\section*{Stitching ripple of overlapping sub-melt laser scans}

\subsection*{The problem}

\textbf{Lecturer:} A model layer of amorphous silicon, of thickness $D=20\,\mathrm{nm}$, lies on a crystalline substrate. A laser beam of half-width $w=1\,\mathrm{mm}$ is scanned along $x$ on many parallel tracks $y=ns$, where $n$ is an integer and $s$ is the pitch. At each lateral position $y$ the crystal grows towards the surface by solid-phase regrowth, with a velocity set by the local temperature,
\begin{equation}
v(T)=v_0\exp\left(-\frac{E}{k_BT}\right).
\label{eq:rate}
\end{equation}
We assume an activation energy $E=2.7\,\mathrm{eV}$ and a prefactor $v_0=3000\,\mathrm{km/s}$, both independent of depth and of earlier scans. We also assume that the layer neither melts nor nucleates new grains. Boltzmann's constant is $k_B=0.08617\,\mathrm{meV/K}$.

The temperature is prescribed and is uniform through the thickness of the layer. The scan on the track $n=0$ gives a point at $y$ the history
\begin{equation}
T(y,t)=T_0+\Delta T\exp\left(-\frac{y^2}{w^2}-\frac{t^2}{\tau^2}\right),
\label{eq:history}
\end{equation}
with $t$ counted from the passage of the beam centre. The temperature footprint is thus assumed to have the half-width of the beam, and half-widths are measured at $1/e$ of the maximum. The assumed base temperature is $T_0=400\,\mathrm{K}$, the assumed rise is $\Delta T=800\,\mathrm{K}$, and the assumed time constant is $\tau=1\,\mathrm{ms}$. The peak temperature on the axis is $T_p=T_0+\Delta T=1200\,\mathrm{K}$. Each point returns to $T_0$ before the next scan arrives. Since these parameters are assumed, the numerical results belong to the model.

Let $H(y)$ be the depth regrown by all scans together and $\bar H$ its average over one pitch. Define the relative ripple amplitude as
\begin{equation}
r=\frac{H_{\max}-H_{\min}}{2\bar H}.
\label{eq:def}
\end{equation}
There are four tasks.
\begin{enumerate}
\item[(a)] Find the depth profile left by one scan, and its half-width $g$.
\item[(b)] Find $\bar H$ and $r$ for the pitch $s=0.5\,\mathrm{mm}$.
\item[(c)] Find the pitch $s_*$ that lowers the ripple to $r_*=0.01$, and check that the regrowth remains partial.
\item[(d)] Find the error made by expanding the Arrhenius exponent in (a).
\end{enumerate}

\subsection*{What is added}

\textbf{Student:} I doubt that there is a ripple worth calculating. The pitch in (b) is half of $w$, so the footprints overlap heavily. Midway between two tracks, Eq.~\eqref{eq:history} gives a peak temperature that is $48.5\,\mathrm{K}$ below $T_p$, a loss of $4.0\,\%$. Won't the sum of such broad profiles be flat?

\textbf{Lecturer:} The scans arrive at different times, so their temperatures are not added. Each of them advances the same interface, and those advances are added. Put your midway temperature into Eq.~\eqref{eq:rate}: the peak velocity there is $0.333$ times the peak velocity on the axis. Two neighbouring scans, each with less than half the axial velocity, serve that point.

\textbf{Student:} Then why may I add anything? The velocity is a strongly nonlinear function of temperature.

\textbf{Lecturer:} Additivity concerns time. The depth is the time integral of $v$, and by our premise $v$ does not depend on the depth already regrown. The integral therefore splits into one piece for each scan, as long as amorphous material remains. We count depths in excess of the steady background growth at $T_0$, so one scan contributes
\begin{equation}
h(y)=\int_{-\infty}^{\infty}\bigl[v(T(y,t))-v(T_0)\bigr]\,\mathrm{d}t ,
\label{eq:single}
\end{equation}
and an unbounded array of tracks gives
\begin{equation}
H(y)=\sum_{n=-\infty}^{\infty}h(y-ns),\qquad H_{\max}<D .
\label{eq:sum}
\end{equation}
The nonlinearity is contained in the shape of $h$.

\subsection*{(a) One scan}

\textbf{Lecturer:} Introduce the dimensionless quantities
\begin{equation}
u=\frac{y^2}{w^2}+\frac{t^2}{\tau^2},\qquad
A=\frac{E}{k_BT_p},\qquad
\theta=\frac{\Delta T}{T_p},\qquad
b=A\theta=\frac{E\,\Delta T}{k_BT_p^2}.
\end{equation}
The temperature is $T=T_p[1-\theta(1-e^{-u})]$. At $t=0$ and near the axis this is the parabola $T_p-\Delta T\,y^2/w^2$. Insert $1-e^{-u}=u-u^2/2+\dots$ and expand the reciprocal of the temperature as a geometric series:
\begin{equation}
\frac{E}{k_BT}=\frac{A}{1-\theta(1-e^{-u})}
=A+bu+c\,b\,u^2+O(u^3),\qquad c=\theta-\frac12 .
\label{eq:expand}
\end{equation}
Keeping the first two terms gives $v=v_pe^{-bu}$, where $v_p=v_0e^{-A}$ is the velocity at $T_p$.

\textbf{Student:} But $u$ runs to infinity in Eq.~\eqref{eq:single}. How can you drop $u^2$?

\textbf{Lecturer:} The velocity falls monotonically with $u$, and for large $b$ it has fallen by a factor $e$ at $u\simeq1/b$. At that point the quadratic term in the exponent equals $c/b$. We are therefore keeping the leading order of an expansion in $1/b$ at fixed $\theta$, and part (d) supplies the next order. The subtracted background is $v(T_0)/v_p=\exp[-b/(1-\theta)]$, which is exponentially small in $b$ and contributes to no power of $1/b$.

Now $e^{-bu}$ is a product of a Gaussian in $y$ and a Gaussian in $t$. The time integral of the second is $\tau\sqrt{\pi/b}$, and so
\begin{equation}
h(y)=h_0\,e^{-y^2/g^2},\qquad h_0=v_p\,\tau\sqrt{\frac{\pi}{b}},
\label{eq:gauss}
\end{equation}
with the half-width
\begin{equation}
g=\frac{w}{\sqrt b}=w\sqrt{\frac{k_BT_p^2}{E\,\Delta T}} .
\label{eq:width}
\end{equation}
Both $k_BT_p^2$ and $E\,\Delta T$ have the unit $\mathrm{eV\,K}$, so $g$ is a length. At $y=g$ the parabola lies below $T_p$ by $k_BT_p^2/E=46.0\,\mathrm{K}$, the temperature change that costs one factor of $e$ in the linearised exponent.

\textbf{Student:} A point away from the axis is cooler. Shouldn't its effective heating time differ as well, and change the width?

\textbf{Lecturer:} Such a difference requires a term that couples $y$ and $t$. The first one is the product $y^2t^2$ inside $u^2$, so it belongs to the correction in part (d). At leading order we have $k_BT_p=0.1034\,\mathrm{eV}$ and
\begin{equation}
A=\frac{2.7\,\mathrm{eV}}{0.1034\,\mathrm{eV}}=26.11,\qquad
b=26.11\times\frac{800\,\mathrm{K}}{1200\,\mathrm{K}}=17.41.
\end{equation}
The velocity at the peak is $v_p=v_0e^{-A}=13.7\,\mathrm{nm/ms}$, and the effective heating time is $\tau\sqrt{\pi/b}=0.425\,\mathrm{ms}$. Hence
\begin{equation}
g=\frac{1\,\mathrm{mm}}{\sqrt{17.41}}=0.240\,\mathrm{mm},\qquad
h_0=13.73\,\frac{\mathrm{nm}}{\mathrm{ms}}\times0.4248\,\mathrm{ms}=5.83\,\mathrm{nm}.
\end{equation}
The regrown stripe has less than a quarter of the width of the temperature footprint. The pitch that you compared with $w$ is more than twice $g$.

\subsection*{(b) Many scans}

\textbf{Student:} That leaves an infinite sum of Gaussians. How do I extract a single amplitude from it?

\textbf{Lecturer:} The sum is even in $y$ and has period $s$, so it has a cosine series with wave numbers $k_m=2\pi m/s$. In the integral for a Fourier coefficient, shift the variable of the $n$th term by $ns$. The cosine is unchanged, and the shifted intervals cover the whole line:
\begin{equation}
\frac1s\int_0^sH(y)\cos(k_my)\,\mathrm{d}y=\frac{\hat h(k_m)}{s},\qquad
\hat h(k)=\int_{-\infty}^{\infty}h(y)\cos(ky)\,\mathrm{d}y .
\end{equation}
This gives the Poisson summation formula for our profile,
\begin{equation}
H(y)=\frac1s\left[\hat h(0)+2\sum_{m=1}^{\infty}\hat h(k_m)\cos(k_my)\right].
\label{eq:poisson}
\end{equation}
The transform of the Gaussian in Eq.~\eqref{eq:gauss} is $\hat h(k)=\sqrt\pi\,g\,h_0\,e^{-k^2g^2/4}$. With $k_m^2g^2/4=m^2\pi^2g^2/s^2$ we obtain
\begin{equation}
H(y)=\bar H\left[1+2\sum_{m=1}^{\infty}e^{-m^2q}\cos\frac{2\pi my}{s}\right],
\label{eq:series}
\end{equation}
where
\begin{equation}
q=\frac{\pi^2g^2}{s^2},\qquad
\bar H=\frac{\sqrt\pi\,g\,h_0}{s}=\frac{\pi\,w\,\tau\,v_p}{b\,s}.
\label{eq:mean}
\end{equation}

\textbf{Student:} You want to read the ripple off the term $m=1$. But Eq.~\eqref{eq:def} asks for the true maximum and minimum, and the higher harmonics could move them.

\textbf{Lecturer:} We can exclude that for $q\ge1$. Put $\phi=2\pi y/s$ and use $|\sin m\phi|\le m\sin\phi$ for $0<\phi<\pi$. Differentiating Eq.~\eqref{eq:series} term by term gives
\begin{equation}
\frac{\mathrm{d}H}{\mathrm{d}\phi}\le-2\bar H\,e^{-q}\sin\phi
\left[1-\sum_{m=2}^{\infty}m^2e^{-(m^2-1)q}\right].
\end{equation}
The sum in the bracket equals $0.202$ at $q=1$ and decreases as $q$ grows. The bracket is therefore positive, and $H$ falls monotonically from the track axis to the midpoint between tracks. In the difference $H(0)-H(s/2)$ the even harmonics cancel, which leaves
\begin{equation}
r=2\left(e^{-q}+e^{-9q}+e^{-25q}+\dots\right).
\end{equation}
For $m=2j+1$ we have $m^2-1=4j(j+1)\ge8j$. Relative to the first term, all the others together are then bounded by the geometric series $\sum_{j\ge1}e^{-8jq}=1/(e^{8q}-1)$. For $q\ge1$ this is at most $0.034\,\%$. To that accuracy the Gaussian stripes give
\begin{equation}
r\simeq2\exp\left(-\frac{\pi^2g^2}{s^2}\right)
=2\exp\left(-\frac{\pi^2w^2}{s^2}\,\frac{k_BT_p^2}{E\,\Delta T}\right).
\label{eq:ripple}
\end{equation}
This is an amplitude about the mean; the difference between crest and trough is $2r\bar H$.

For the pitch of part (b),
\begin{equation}
q=\pi^2\left(\frac{0.2397\,\mathrm{mm}}{0.5\,\mathrm{mm}}\right)^2=2.268,\qquad
r=2e^{-q}=20.7\,\%,
\end{equation}
so the condition $q\ge1$ is met. The mean depth is
\begin{equation}
\bar H=\frac{\sqrt\pi\times0.2397\,\mathrm{mm}\times5.832\,\mathrm{nm}}{0.5\,\mathrm{mm}}=4.96\,\mathrm{nm}.
\end{equation}
Equation~\eqref{eq:series} gives $H_{\max}=5.98\,\mathrm{nm}$ and $H_{\min}=3.93\,\mathrm{nm}$. Both are below $D$, and the thickness of the remaining amorphous layer varies by $2.05\,\mathrm{nm}$.

\textbf{Student:} I want to check that without Fourier series. On an axis I keep the track itself and its two neighbours, and at a midpoint I keep the two nearest tracks:
\begin{equation}
\begin{aligned}
H(0)&\simeq h_0\left(1+2e^{-s^2/g^2}\right)=5.98\,\mathrm{nm},\\
H(s/2)&\simeq2h_0\,e^{-s^2/(4g^2)}=3.93\,\mathrm{nm}.
\end{aligned}
\end{equation}
Half their difference, divided by $\bar H$, is $20.7\,\%$. That agrees with Eq.~\eqref{eq:ripple} to better than one part in a thousand, so the ripple is about a fifth of the mean depth despite the overlap of the footprints.

\subsection*{(c) Choosing the pitch}

\textbf{Student:} Before I add tracks, why not heat for longer, or raise the temperature? Either would fill in the troughs.

\textbf{Lecturer:} A longer $\tau$ multiplies crests and troughs by the same factor, and it does not appear in Eq.~\eqref{eq:ripple}. A higher temperature does change $g$. Raise $\Delta T$ by $50\,\mathrm{K}$ at fixed $T_0$ and repeat the calculation: the half-width becomes $0.242\,\mathrm{mm}$ and the ripple $19.7\,\%$, while the mean depth is multiplied by $2.90$. The depth has more than doubled, and the ripple is still far above $r_*$. If you continue until the troughs reach the surface, the whole layer has regrown, and the condition $H_{\max}<D$ of our problem is violated.

The pitch, by contrast, enters the exponent as $1/s^2$. Solving Eq.~\eqref{eq:ripple} for it gives
\begin{equation}
s_*=\frac{\pi g}{\sqrt{\ln(2/r_*)}}
=\frac{\pi\times0.2397\,\mathrm{mm}}{\sqrt{5.298}}
=0.327\,\mathrm{mm}.
\label{eq:pitch}
\end{equation}
Here $q=\ln(2/r_*)$ again exceeds $1$, and any smaller pitch gives a smaller ripple. Covering a given area takes $1.53$ times as many tracks as in (b), and the ripple falls by a factor of $20.7$. The sensitivity to the pitch follows from the same formula,
\begin{equation}
\frac{\mathrm{d}\ln r}{\mathrm{d}\ln s}=2q ,
\end{equation}
so near $s_*$ a small fractional change of pitch produces a fractional change of ripple that is $10.6$ times as large.

\textbf{Student:} More tracks also mean more regrowth. Is any amorphous silicon left?

\textbf{Lecturer:} By Eq.~\eqref{eq:mean} the mean depth is proportional to $1/s$, so it rises to $7.57\,\mathrm{nm}$. The crests reach $\bar H(1+r_*)=7.65\,\mathrm{nm}$, which leaves $12.4\,\mathrm{nm}$ of the layer amorphous above them. The regrowth is partial, as Eq.~\eqref{eq:sum} requires. To recover the mean depth of (b) at the new pitch, keep $\tau/s$ fixed by shortening $\tau$ to $0.654\,\mathrm{ms}$ at the same $T_0$ and $T_p$. The relative ripple stays at $r_*$.

\textbf{Student:} You have used infinitely many tracks throughout. What does ``many'' mean for a finite scanned field?

\textbf{Lecturer:} Take a point inside the field whose distance from the first missing track on either side is at least $L$. The missing tracks on one side lie at distances of at least $L+js$, with $j=0,1,2,\dots$, and $(L+js)^2\ge L^2+2Ljs$. Summing the resulting geometric series for both sides bounds the missing depth:
\begin{equation}
\delta H\le\frac{2h_0\,e^{-L^2/g^2}}{1-e^{-2Ls/g^2}} .
\end{equation}
At the pitch $s_*$, with $L=3g=0.719\,\mathrm{mm}$, the bound is $0.019\,\%$ of $\bar H$. This is less than a tenth of $r_*$, so the periodic result describes the field inside that margin.

\subsection*{(d) The error of the expansion}

\textbf{Student:} My first objection to dropping $u^2$ is still open. The ripple comes from the tail of a Fourier transform. A small change in the shape of the stripe could be a large relative change in that tail.

\textbf{Lecturer:} Equation~\eqref{eq:poisson} does not require a Gaussian, so we can apply it to the unexpanded rate. Write the integrand of Eq.~\eqref{eq:single} as $v_pf(u)$, with
\begin{equation}
f(u)=\exp\left[A-\frac{A}{1-\theta(1-e^{-u})}\right]-\exp\left(-\frac{b}{1-\theta}\right).
\end{equation}
In the double integral for $\hat h(k)$ substitute $y=w\sqrt u\cos\psi$ and $t=\tau\sqrt u\sin\psi$, so that $\mathrm{d}y\,\mathrm{d}t=\tfrac12w\tau\,\mathrm{d}u\,\mathrm{d}\psi$. The integral of $\cos(kw\sqrt u\cos\psi)$ over a full turn of $\psi$ is $2\pi J_0(kw\sqrt u)$, where $J_0$ is the Bessel function of order zero. Thus
\begin{equation}
\hat h(k)=\pi w\tau v_p\,K(kw),\qquad
K(\kappa)=\int_0^\infty f(u)\,J_0(\kappa\sqrt u)\,\mathrm{d}u .
\end{equation}
The mean depth and the relative amplitude $a_1$ of the first harmonic are
\begin{equation}
\bar H=\frac{\pi w\tau v_p}{s}\,K(0),\qquad
a_1=\frac{2K(2\pi w/s)}{K(0)} .
\label{eq:full}
\end{equation}

To the next order, Eq.~\eqref{eq:expand} gives $f\simeq e^{-bu}(1-c\,b\,u^2)$. Integrating the power series of $J_0$ term by term yields
\begin{equation}
\int_0^\infty e^{-bu}J_0(\kappa\sqrt u)\,\mathrm{d}u=\frac1b\,e^{-\kappa^2/(4b)} ,
\end{equation}
and for $\kappa=2\pi w/s$ the exponent $\kappa^2/(4b)$ is our $q$. Two derivatives with respect to $b$ at fixed $\kappa$ insert the factor $u^2$ on the left and turn the right side into $e^{-q}(q^2-4q+2)/b^3$. Therefore
\begin{equation}
K\simeq\frac{e^{-q}}{b}\left[1-\frac cb\,(q^2-4q+2)\right].
\end{equation}
Setting $q=0$ shows that the mean depth is multiplied by $1-2c/b$. Dividing by $K(0)$ gives, at fixed $q$ and $\theta$,
\begin{equation}
a_1=2e^{-q}\left[1+\frac cb\,q\,(4-q)+O(b^{-2})\right].
\label{eq:corrected}
\end{equation}

\textbf{Student:} Then the objection has some force. The correction grows like $q^2$, so a large $b$ does not suffice at a very fine pitch.

\textbf{Lecturer:} Correct: the first correction is small when $|c\,q(4-q)|\ll b$, and that must be checked at the pitch in use. Here $c=0.167$ and $c/b=0.00957$. With $c$ positive, the correction raises the amplitude for $q<4$ and lowers it for $q>4$. The table compares the leading formula, the corrected formula and a numerical quadrature of Eq.~\eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ (mm) & $q$ & Eq.~\eqref{eq:ripple} (\%) & Eq.~\eqref{eq:corrected} (\%) & Eq.~\eqref{eq:full} (\%)\\
\hline
0.500 & 2.27 & 20.7 & 21.5 & 21.5\\
0.327 & 5.30 & 1.00 & 0.934 & 0.932\\
\hline
\end{tabular}
\end{center}

At both pitches the leading formula differs from the quadrature by less than a tenth of its value, and the corrected formula by less than a hundredth. Summing the unexpanded depths track by track and forming $[H(0)-H(s/2)]/(2\bar H)$ reproduces the last column to one part in a thousand. The quadrature multiplies the mean depths by $bK(0)=0.983$, against the first-order factor $1-2c/b=0.981$, and the depths on the track axes remain below $D$.

The ripple falls ever more steeply on a logarithmic scale as the pitch is reduced, as the plot of Eqs.~\eqref{eq:ripple}, \eqref{eq:corrected} and \eqref{eq:full} against $s$ shows for fixed $w=1\,\mathrm{mm}$, $b=17.41$ and $\theta=0.667$. The three curves lie close together at coarse pitch, and the first correction changes sign at $q=4$, where $s=0.376\,\mathrm{mm}$. Below $s_*$ they separate visibly, and the leading formula increasingly overestimates the amplitude.

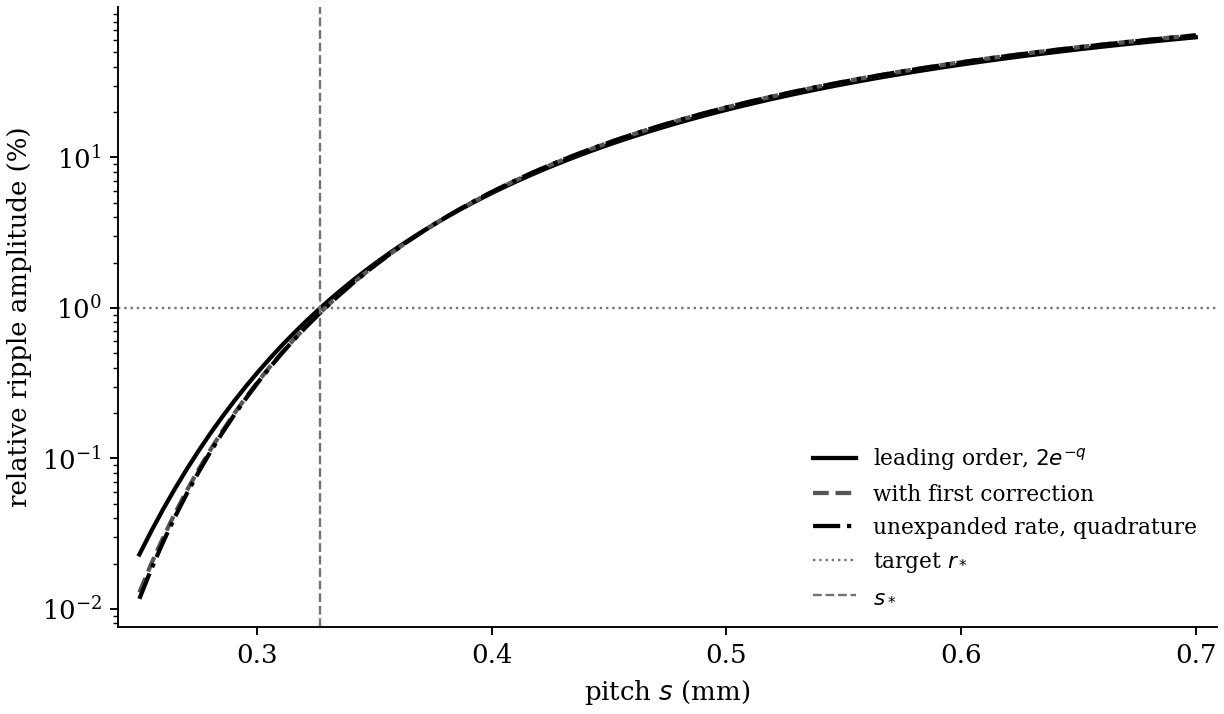

\textbf{Student:} So for additive Arrhenius growth in a layer that stays solid and partly amorphous, with cooling between scans and large $b$, the pitch has to be compared with $g$. In this model $g=0.240\,\mathrm{mm}$ for a beam of half-width $1\,\mathrm{mm}$. At leading order, a pitch of $0.5\,\mathrm{mm}$ regrows $4.96\,\mathrm{nm}$ on average with a ripple amplitude of $20.7\,\%$, and a pitch of $0.327\,\mathrm{mm}$ regrows $7.57\,\mathrm{nm}$ with $1.0\,\%$. With the unexpanded rate the amplitude at that finer pitch is $0.932\,\%$, which is below the target.